# How much light for a fair test of a tenfold cut in $J_0$?

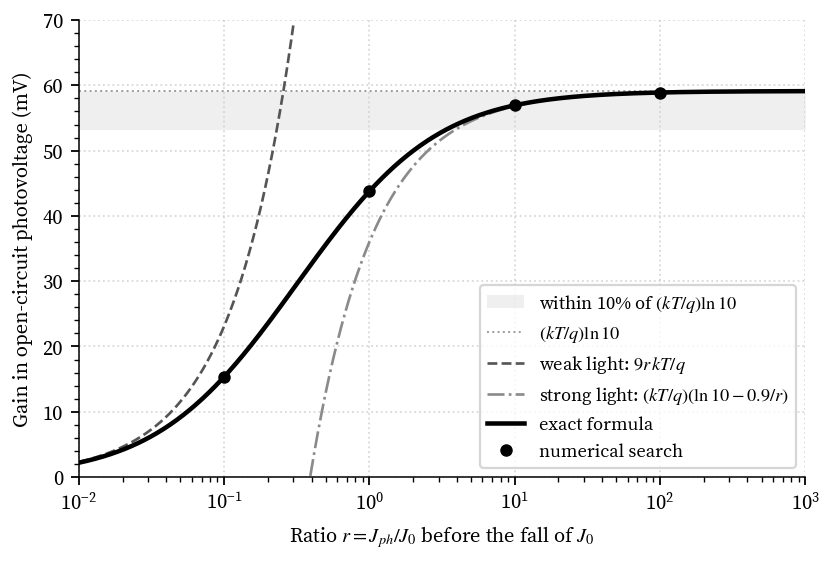

The model is an ideal n-type photoelectrode at 298 K whose only loss is electron transfer to a dissolved redox couple. The photocurrent density $J_{ph}$ stays fixed while the dark exchange current density $J_0$ falls tenfold. I want to use the gain in photovoltage to check whether a treatment has really achieved that fall.

The first two black dots add up oddly well. The one at $r=0.1$ sits near 15 mV. Add the height of the one at $r=1$, and the sum lands on the dotted line.

## Is that a coincidence?

A tenfold cut in $J_0$ multiplies $r$ by ten, so the second dot is simply the next cut on the same electrode. At open circuit the dark current $J_0(e^{qV/kT}-1)$ balances $J_{ph}$, which gives $V=(kT/q)\ln(1+r)$. Two cuts take $r$ from 0.1 to 10:

$$\Delta V=\frac{kT}{q}\ln\frac{1+10}{1+0.1}=\frac{kT}{q}\ln 10.$$

So the sum is exact: here two decades of improvement buy one decade's worth of voltage, most of it in the second step.

The same algebra pairs any starting ratio $r$ with $1/(10r)$: their gains always add up to the plateau. The partner of $r=10$ is therefore $r=0.01$, and the height of the solid curve at the left edge, about 2 mV, is exactly what the dot at $r=10$ lacks. The dim end of the plot tells me the error at the bright end.

## Choosing the lamp setting

For a gain within 10% of the full value, find where the solid curve enters the grey band and read $r$ there. That number times the *untreated* $J_0$ is the minimum photocurrent density. The dash-dotted approximation enters slightly further right, so using it errs towards more light.

I'll take $r=10$, where the shortfall is only about 4%. For an electrode with $J_0=20$ µA/cm², that means $J_{ph}=0.2$ mA/cm².

The margin matters because dim light can make a full tenfold cut look like a poor one. Suppose the total dark exchange current falls only from $2J_0$ to $1.1J_0$, because a parallel loss with the same voltage dependence, as large as the original $J_0$, is untouched by the treatment. Even in strong light the gain is then

$$25.68\ \text{mV}\times\ln(2/1.1)\approx15\ \text{mV},$$

the height of the first dot again. A weak treatment that cuts a single $J_0$ by the same factor, 1.8, gives the same gain.

One reading of 15 mV can't tell dim light from a poor cut, but repeating the before-and-after test with ten times the photocurrent can. If dim light was hiding a tenfold fall, the gain climbs to the second dot. If it stays near 15 mV, the total has fallen only 1.8-fold, and finding out whether the treatment or a parallel loss is to blame takes a different measurement.